## Question (20 marks)

A germanium pillar has the shape of a truncated cone of height $h$ = 40 nm. Its radius is $R_1$ = 30 nm at the source end and $R_2$ = 10 nm at the drain end. A gate surrounds the side wall, and an n-type channel runs along that wall as a thin sheet.

(a) Show by two different methods that the channel carries the current of a cylindrical channel of radius

$$R_*=\frac{R_2-R_1}{\ln(R_2/R_1)},$$

where the cylinder's channel length equals the length of the cone measured along its wall.
(b) Show that exchanging source and drain leaves the current unchanged.
(c) Evaluate the result for the pillar.
(d) State what each method assumes.

## Premises and conventions (3 marks)

The coordinate $s$ runs along the wall from the source, $s=0$, to the drain, $s=l$. The wall length and the radius are

$$l=\sqrt{h^2+(R_2-R_1)^2},\qquad R(s)=R_1+(R_2-R_1)\frac{s}{l},\qquad R_1\neq R_2 .$$

The mobility $\mu$, the threshold voltage $V_T$ and the gate capacitance $C$ per unit area of wall are uniform. The channel potential $V$ is measured from the source, so $V=0$ at the source edge and $V=V_D$ at the drain edge. With $V_o=V_{GS}-V_T$ and $0<V_D<V_o$, the gradual-channel model gives the magnitude of the mobile charge per unit area as $C(V_o-V)$.

Transport is steady and by drift. No current leaves the sheet between its two edges. The current $I$ is counted positive from drain to source.

The comparison cylinder has the same $l$, $\mu$, $C$, $V_T$ and terminal voltages. Both methods use the function

$$\psi(V)=\int_0^V (V_o-V')\,dV'=V_oV-\tfrac12V^2,\qquad \psi_D=\psi(V_D).$$

## Method 1: integration along the channel (5 marks)

Let $V$ depend on $s$ alone. A ring of the wall carries the mobile charge $2\pi R\,C(V_o-V)$ per unit length of $s$. Its electrons drift towards the drain at speed $\mu\,dV/ds$. Hence

$$I=2\pi R(s)\,\mu C\,(V_o-V)\frac{dV}{ds}.$$

Since $I$ is the same at every $s$, division by $R(s)$ and integration from source to drain give

$$I\int_0^l\frac{ds}{R(s)}=2\pi\mu C\int_0^{V_D}(V_o-V)\,dV=2\pi\mu C\,\psi_D .$$

For the linear taper, $ds=l\,dR/(R_2-R_1)$, so

$$\int_0^l\frac{ds}{R(s)}=\frac{l}{R_2-R_1}\int_{R_1}^{R_2}\frac{dR}{R}=\frac{l\,\ln(R_2/R_1)}{R_2-R_1}.$$

The current is therefore

$$I=\frac{2\pi\mu C\,\psi_D}{l}\;\frac{R_2-R_1}{\ln(R_2/R_1)} .$$

For a cylinder of radius $R_c$ the integral of $1/R$ is $l/R_c$, and its current is $2\pi\mu C\,\psi_D R_c/l$. Equating the two currents gives $R_c=R_*$.

## Method 2: unrolling the cone and mapping it to a rectangle (6 marks)

**Field equation.** Now let $V$ vary both along and around the wall. The current per unit width in the sheet is

$$\mathbf K=-\mu C(V_o-V)\nabla V=-\mu C\,\nabla\psi .$$

Continuity, $\nabla\cdot\mathbf K=0$, and uniform $\mu C$ give $\nabla^2\psi=0$ on the wall. The edge values are $\psi=0$ at the source and $\psi=\psi_D$ at the drain.

**Unrolling.** Cut the cone along a straight line of its wall and lay it flat. Lengths in the surface are preserved, so Laplace's equation keeps its form. The result is a sector of a ring with polar coordinates $(\rho,\varphi)$, where $\rho$ is the distance from the apex. With the half-angle $\alpha$ of the cone,

$$\sin\alpha=\frac{|R_2-R_1|}{l},\qquad \rho=\frac{R}{\sin\alpha}.$$

The arc $\rho\Phi$ must equal the circumference $2\pi R$, so the sector has the opening angle $\Phi=2\pi\sin\alpha$.

**Mapping.** Set $u=\ln(\rho/\rho_1)$, with $\rho_1=R_1/\sin\alpha$. Then

$$\rho^2\nabla^2\psi=\frac{\partial^2\psi}{\partial u^2}+\frac{\partial^2\psi}{\partial\varphi^2}=0 .$$

The sector has become a rectangle of width $\Phi$ between $u=0$ and $u=u_2=\ln(R_2/R_1)$. The two sides of the cut are the same line on the cone, so $\psi$ is periodic in $\varphi$ with period $\Phi$.

**Solution.** The function $\psi=\psi_D\,u/u_2$ satisfies the equation, the edge values and the periodicity. It is unique. The difference $\delta$ of two solutions is harmonic, periodic and zero at both edges, so Green's identity gives $\int|\nabla\delta|^2\,dA=0$ and hence $\delta=0$.

**Current.** The radial derivative has magnitude $|\partial\psi/\partial\rho|=\psi_D/(\rho|u_2|)$. Multiplication by $\mu C$ and by the arc $\rho\Phi$ gives

$$I=\mu C\,\psi_D\frac{\Phi}{|u_2|}=\frac{2\pi\mu C\,\psi_D}{l}\,\frac{|R_2-R_1|}{|\ln(R_2/R_1)|}.$$

The difference and the logarithm have the same sign, so the bars can be dropped from the quotient. A cylinder of radius $R_c$ unrolls to a rectangle of length $l$ and width $2\pi R_c$. There $\psi$ is linear in $s$, and $I=2\pi\mu C\,\psi_D R_c/l$. Equality again requires $R_c=R_*$.

## Exchange of source and drain (2 marks)

Let the other end serve as source, with the same $V_{GS}$ and $V_D$ referred to the new source. Then $V_o$ and $\psi_D$ are unchanged, while $R_1$ and $R_2$ change places:

$$\frac{R_1-R_2}{\ln(R_1/R_2)}=\frac{-(R_2-R_1)}{-\ln(R_2/R_1)}=R_* .$$

The current from drain to source is therefore the same. The potential along the wall is not. Integrating the equation of Method 1 from the source up to $s$ gives

$$\frac{\psi(V(s))}{\psi_D}=f(s)=\frac{\ln(R(s)/R_1)}{\ln(R_2/R_1)},\qquad V(s)=V_o-\sqrt{V_o^2-2f(s)\psi_D},$$

where $R_1$ is the radius at whichever end is the source. The minus sign before the root is the branch with $V<V_o$.

## Numerical values (2 marks)

The wall length is $l$ = 44.7 nm, and the effective radius is

$R_*$ = 18.2 nm.

The arithmetic mean radius is 20 nm. Used in place of $R_*$, it would overstate the current by 9.86 percent.

If the comparison cylinder is instead given the pillar's height $h$ as its channel length, equal current requires $R_h/h=R_*/l$. This gives $R_h=R_*h/l$ = 16.3 nm.

In Method 2 the unrolled sector has $\Phi$ = 2.81 rad, and the rectangle has the length-to-width ratio $|u_2|/\Phi$ = 0.391.

For the current, take the assumed model values $\mu$ = 200 cm²/(V s), $C$ = 0.02 F/m², $V_o$ = 0.4 V and $V_D$ = 0.2 V. The table lists the potential halfway along the wall and the current for both connections.

| Source end | Radius at source (nm) | Radius at drain (nm) | $V(l/2)$ (V) | $I$ (A) |
|---|---|---|---|---|
| wide | 30 | 10 | 0.0598 | 6.14 × 10⁻⁵ |
| narrow | 10 | 30 | 0.110 | 6.14 × 10⁻⁵ |

The currents agree, while the midpoint potential is higher when the narrow end is the source. In that connection more of the change in $\psi$ lies in the half next to the source, where the circumference is smaller. These currents and potentials belong to the model with its assumed parameters.

Where along the wall does the potential rise most steeply when source and drain are exchanged? The plot shows $V$ against $s/l$ for both connections of the pillar and for the comparison cylinder, with end radii of 30 nm and 10 nm, $V_o$ = 0.4 V and $V_D$ = 0.2 V. The rise is steepest at the narrow end in both connections, so the curve lies above that of the cylinder when the source is narrow and below it when the source is wide.

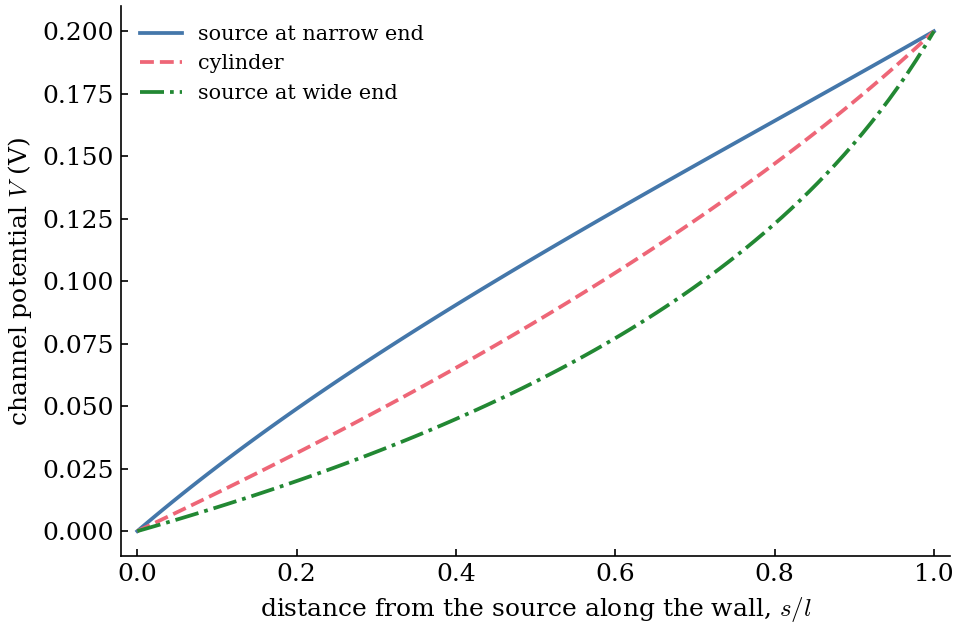

## What each method assumes (2 marks)

**Both methods** assume the gradual-channel charge $C(V_o-V)$, drift in a thin sheet on the wall, uniform $\mu$, $V_T$ and $C$, a conserved current, and $0<V_D<V_o$. Each contact holds its whole edge at one potential.

**Method 1** assumes in addition that $V$ does not vary around the wall. It needs the linear taper in its last integral alone. For any positive profile $R(s)$, the same steps give

$$\frac1{R_*}=\frac1l\int_0^l\frac{ds}{R(s)} .$$

This integral is unchanged under $s\to l-s$, so the exchange symmetry holds for every such profile.

**Method 2** does not assume that $V$ is constant around the wall. It derives this from the uniqueness of the harmonic function $\psi$. In return, it uses the linear taper already in the unrolling step, where the circular cone becomes a sector of a ring.